# Integrated noise of a gm-C resonator

**Circuit.** Nodes 1 and 2 each carry a capacitor $C$ to ground. Transconductor $a$ senses $v_2$ and draws $g v_2$ out of node 1. Transconductor $b$ senses $v_1$ and delivers $g v_1$ into node 2. A damping conductance $G>0$ loads node 1. The transconductors are linear, with no delay, no input current and no output conductance. Node 1 is the band-pass node.

**Noise.** Three independent white current sources:

- $i_a$ into node 1, density $4kT\gamma g$
- $i_b$ into node 2, density $4kT\gamma g$
- $i_d$ into node 1, density $4kT\gamma_d G$

Densities are one-sided: mean squares follow by integration over $0<f<\infty$. Phasors vary as $e^{j\omega t}$. Currents count positive into a node. Here $k$ is Boltzmann's constant.

**Symbols.** $\omega_0=2\pi f_0=g/C$, $Q=g/G$, $x=\omega/\omega_0$, $u=x-1/x$.

## Problem 1. Transfer impedances

Find the node voltages produced by currents $I_1$ into node 1 and $I_2$ into node 2. Express the response at node 1 through $u$ and $Q$.

**Solution.** Current balance at the two nodes:

$$(j\omega C+G)V_1+gV_2=I_1,\qquad -gV_1+j\omega C\,V_2=I_2 .$$

The determinant is $D=g^2-\omega^2C^2+j\omega CG$. Inversion gives

$$V_1=\frac{j\omega C\,I_1-g\,I_2}{D},\qquad V_2=\frac{g\,I_1+(j\omega C+G)I_2}{D}.$$

Write $V_1=Z_{11}I_1+Z_{12}I_2$. Divide numerator and denominator of $Z_{11}$ by $j\omega C$ and use $\omega C=gx$:

$$Z_{11}=\frac{1}{G+jg(x-1/x)}=\frac{1}{G(1+jQu)},\qquad Z_{12}=-\frac{g}{j\omega C}Z_{11}=\frac{j}{x}Z_{11}.$$

Hence

$$|Z_{11}|^2=\frac{1}{G^2(1+Q^2u^2)},\qquad |Z_{12}|^2=\frac{|Z_{11}|^2}{x^2}.$$

At $x=1$ both magnitudes equal $1/G$. A current into node 1 sees a band-pass response. A current into node 2 reaches node 1 through a low-pass response, since $Z_{12}\to-1/g$ as $\omega\to0$.

## Problem 2. Two equal noise integrals

Evaluate $\int_0^\infty|Z_{11}|^2df$ and $\int_0^\infty|Z_{12}|^2df$.

**Solution.** With $df=f_0\,dx$ the integrals are $f_0K_1/G^2$ and $f_0K_0/G^2$, where

$$K_1=\int_0^\infty\frac{dx}{1+Q^2u^2},\qquad K_0=\int_0^\infty\frac{dx}{x^2(1+Q^2u^2)} .$$

*Equality.* The substitution $x\to1/x$ turns $u$ into $-u$ and $dx$ into $dx/x^2$ after the limits are put in order. It maps $K_1$ onto $K_0$, so $K_1=K_0$.

*Sum.* Since $du=(1+1/x^2)\,dx$, and $u$ rises monotonically from $-\infty$ to $\infty$,

$$K_1+K_0=\int_{-\infty}^{\infty}\frac{du}{1+Q^2u^2}=\frac{\pi}{Q}.$$

Each integral is therefore $\pi/(2Q)$. With $f_0=g/(2\pi C)$ and $g=QG$,

$$\int_0^\infty|Z_{11}|^2df=\int_0^\infty|Z_{12}|^2df=\frac{\pi f_0}{2QG^2}=\frac{1}{4GC}.$$

*Reading.* The peak of $|Z_{11}|^2$ is $1/G^2=Q^2/g^2$. The equivalent noise bandwidth is $\pi f_0/(2Q)$. At fixed $g$ and $C$ the peak grows as $Q^2$ and the bandwidth shrinks as $1/Q$, so their product grows as $Q$.

## Problem 3. Total noise at the band-pass node

Find $\overline{v_1^2}$ and the share of each source.

**Solution.** The sources are independent, so their mean squares add. Each density is multiplied by $1/(4GC)$:

| Source | Density | Share of $\overline{v_1^2}$ |
|---|---|---|
| Damping conductance | $4kT\gamma_dG$ | $\gamma_d\,kT/C$ |
| Transconductor $a$ | $4kT\gamma g$ | $\gamma Q\,kT/C$ |
| Transconductor $b$ | $4kT\gamma g$ | $\gamma Q\,kT/C$ |

The factor $Q$ comes from $g/G$. The sum is

$$\boxed{\overline{v_1^2}=\frac{kT}{C}\left(\gamma_d+2\gamma Q\right)}$$

*Check.* Set $\gamma=0$ and $\gamma_d=1$: a noiseless gyrator with a damping resistor at temperature $T$. The result becomes $kT/C$, so the mean energy $\tfrac12C\overline{v_1^2}$ is $\tfrac12kT$, as equipartition requires.

The centre frequency does not appear separately. At given $C$, $Q$, $T$ and noise factors, a higher $f_0$ spreads the same mean square over a wider band.

## Problem 4. Time-domain derivation and the second node

Obtain $\overline{v_1^2}$ again without a frequency integral, and find $\overline{v_2^2}$ and $\overline{v_1v_2}$.

**Solution.** The state equation for $v=(v_1,v_2)^T$ is

$$\dot v=Av+\frac1C\begin{pmatrix}i_a+i_d\\ i_b\end{pmatrix},\qquad A=\frac1C\begin{pmatrix}-G&-g\\ g&0\end{pmatrix}.$$

The trace of $A$ is negative and its determinant is positive, so both eigenvalues have negative real parts and a stationary state exists.

White current of one-sided density $S$ has autocorrelation $\tfrac S2\delta(\tau)$. In a time $dt$ it delivers a charge of variance $\tfrac S2dt$, uncorrelated with the earlier voltages. This adds $S\,dt/(2C^2)$ to the voltage variance of its node. For the covariance matrix $\Sigma=\overline{vv^T}$ the stationary balance is

$$A\Sigma+\Sigma A^T+B=0,\qquad B=\frac{2kT}{C^2}\begin{pmatrix}\gamma_dG+\gamma g&0\\0&\gamma g\end{pmatrix}.$$

Entry by entry:

- (2,2): $2g\Sigma_{12}/C+2kT\gamma g/C^2=0$, so $\Sigma_{12}=-\gamma kT/C$.
- (1,1): $G\Sigma_{11}+g\Sigma_{12}=kT(\gamma_dG+\gamma g)/C$, so $\Sigma_{11}=(kT/C)(\gamma_d+2\gamma Q)$.
- (1,2): $g\Sigma_{11}-G\Sigma_{12}-g\Sigma_{22}=0$, so $\Sigma_{22}=\Sigma_{11}-\Sigma_{12}/Q$.

The first diagonal entry reproduces Problem 3. The second gives

$$\overline{v_2^2}=\frac{kT}{C}\left(\gamma_d+2\gamma Q+\frac{\gamma}{Q}\right).$$

The second node is noisier by $\gamma kT/(QC)$. This excess comes from transconductor $b$, whose current enters node 2, where no damping conductance is connected.

## Problem 5. Gyrator noise inside the passband

The half-power band is the range in which $|Z_{11}|^2$ is at least half its peak. Find its edges and the fraction of the gyrator noise at node 1 that lies inside it.

**Solution.** From Problem 1 the edges satisfy $Q^2u^2=1$, or $x-1/x=\pm1/Q$. The positive roots are

$$x_\pm=\sqrt{1+\frac{1}{4Q^2}}\pm\frac{1}{2Q},\qquad x_+-x_-=\frac1Q,\qquad x_+x_-=1.$$

The bandwidth is $f_0/Q$. Transconductors $a$ and $b$ have equal densities, so their joint spectrum at node 1 is proportional to $|Z_{11}|^2+|Z_{12}|^2$, that is, to $(1+1/x^2)/(1+Q^2u^2)$. The substitution of Problem 2 applies between finite limits too:

$$\int_{x_-}^{x_+}\frac{1+1/x^2}{1+Q^2u^2}\,dx=\int_{-1/Q}^{1/Q}\frac{du}{1+Q^2u^2}=\frac{\pi}{2Q}.$$

The full integral is $\pi/Q$. Half of the gyrator noise lies in the half-power band, for every $Q>0$. An ideal later filter that passes this band and rejects the rest lowers the gyrator contribution by a factor of 2 and leaves its proportionality to $Q$ intact.

## Problem 6. Dynamic range and the input stage

A sinusoid at $f_0$ is injected into node 1. Its peak voltage there is limited to $V_p$. Define the dynamic range $\mathrm{DR}$ as the largest signal mean square over $\overline{v_1^2}$.

(a) Find $\mathrm{DR}$ and its dependence on $Q$ at fixed $C$, $f_0$, $T$ and $V_p$.
(b) An input transconductor $g_i$ with noise factor $\gamma$ and no output conductance now supplies the signal. Find its added noise.

**Solution.** (a) At $x=1$, $D=jgG$, so $V_1=I_1/G$ and $V_2=-jI_1/G$. Both nodes have the same peak voltage, and one limit $V_p$ serves for both. The signal mean square is $V_p^2/2$:

$$\mathrm{DR}=\frac{CV_p^2}{2kT(\gamma_d+2\gamma Q)}.$$

The logarithmic slope is

$$\frac{d\ln\mathrm{DR}}{d\ln Q}=-\frac{2\gamma Q}{\gamma_d+2\gamma Q}.$$

It tends to $-1$ when $2\gamma Q\gg\gamma_d$. The law $\mathrm{DR}\propto1/Q$ is thus the high-$Q$ limit, with

$$Q\,\mathrm{DR}\to\frac{CV_p^2}{4kT\gamma}.$$

At finite $Q$ and $\gamma_d>0$ the fall is slower than $1/Q$, because the damping term does not grow with $Q$.

To hold $\mathrm{DR}$ while $Q$ rises, $C$ must grow in proportion to $\gamma_d+2\gamma Q$. At fixed $f_0$ the transconductance $g=\omega_0C$ grows by the same factor.

(b) The voltage gain at $f_0$ has magnitude $A_0=g_i/G$. The added current density at node 1 is $4kT\gamma g_i$. Multiplication by $1/(4GC)$ gives $\gamma A_0kT/C$, hence

$$\overline{v_1^2}=\frac{kT}{C}\left(\gamma_d+\gamma A_0+2\gamma Q\right).$$

At fixed centre gain the input stage adds a term independent of $Q$.

## Problem 7. A 10 MHz CMOS channel filter

A model channel filter has $f_0=$ 10 MHz, $C=$ 2 pF per node and $Q=$ 5 at $T=$ 300 K. Assumed parameters are $\gamma=$ 1.5, $\gamma_d=$ 1 and a peak swing $V_p=$ 0.2 V. Find:

(a) the conductances,
(b) the noise at both nodes,
(c) the dynamic range, and its change when $Q$ is raised,
(d) the effect of an input transconductor with centre gain $A_0=$ 1,
(e) the capacitance for a dynamic range of 60 dB without that input stage.

**Solution.** (a) $g=2\pi f_0C=$ 0.126 mA/V and $G=g/Q=$ 0.0251 mA/V.

(b) The unit of noise is $kT/C=$ 2.07 × 10⁻⁹ V², or 0.0455 mV rms. The shares at node 1 are:

| Source | Multiple of $kT/C$ | Mean square (V²) |
|---|---|---|
| Damping conductance | 1 | 2.07 × 10⁻⁹ |
| Two gyrator transconductors | 15 | 3.11 × 10⁻⁸ |
| Total | 16 | 3.31 × 10⁻⁸ |

The rms noise is 0.1820 mV at node 1 and 0.1837 mV at node 2. The gyrator supplies 93.8 % of the mean square at node 1.

(c) The signal mean square is $V_p^2/2=$ 0.0200 V². The dynamic range is $10\log_{10}\mathrm{DR}=$ 57.8 dB. With $C$, $f_0$ and $V_p$ held and $G$ reduced to raise $Q$:

| $Q$ | $\gamma_d+2\gamma Q$ | Dynamic range (dB) |
|---|---|---|
| 5 | 16 | 57.81 |
| 10 | 31 | 54.93 |
| 20 | 61 | 52.00 |

The first doubling costs 2.87 dB and the second 2.94 dB. The $1/Q$ limit is 3.01 dB per doubling. The logarithmic slope at the design point is −0.938.

The dynamic range flattens at low $Q$, where the damping noise dominates, and approaches the $1/Q$ limit from below as $Q$ rises. Both are plotted against $Q$ for the node without the input stage, with $C=$ 2 pF, $T=$ 300 K, $V_p=$ 0.2 V, $\gamma=$ 1.5 and $\gamma_d=$ 1 held fixed.

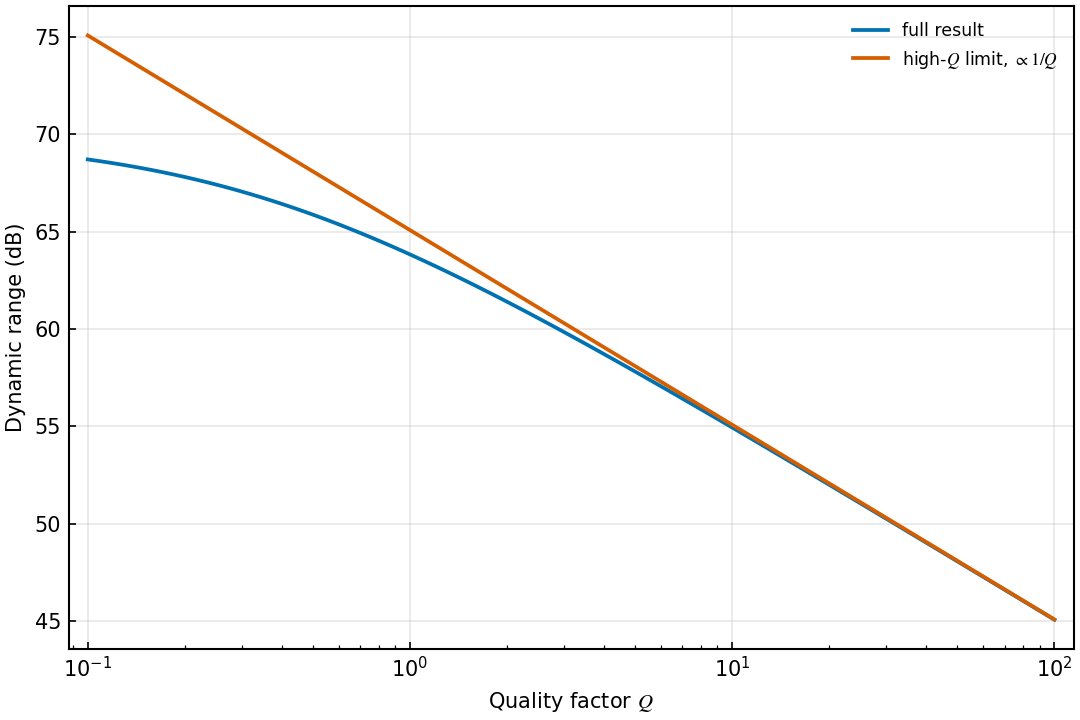

(d) The input stage adds $\gamma A_0kT/C=$ 3.11 × 10⁻⁹ V². The rms noise at node 1 becomes 0.190 mV, and the dynamic range falls by 0.39 dB.

(e) Solving the expression for $\mathrm{DR}$ for the capacitance:

$$C=\frac{2kT\,\mathrm{DR}\,(\gamma_d+2\gamma Q)}{V_p^2}.$$

The target requires 3.31 pF per node, and $g=\omega_0C$ rises to 0.208 mA/V. Both exceed the design values by the factor 1.66, the ratio of the target dynamic range to that found in (c).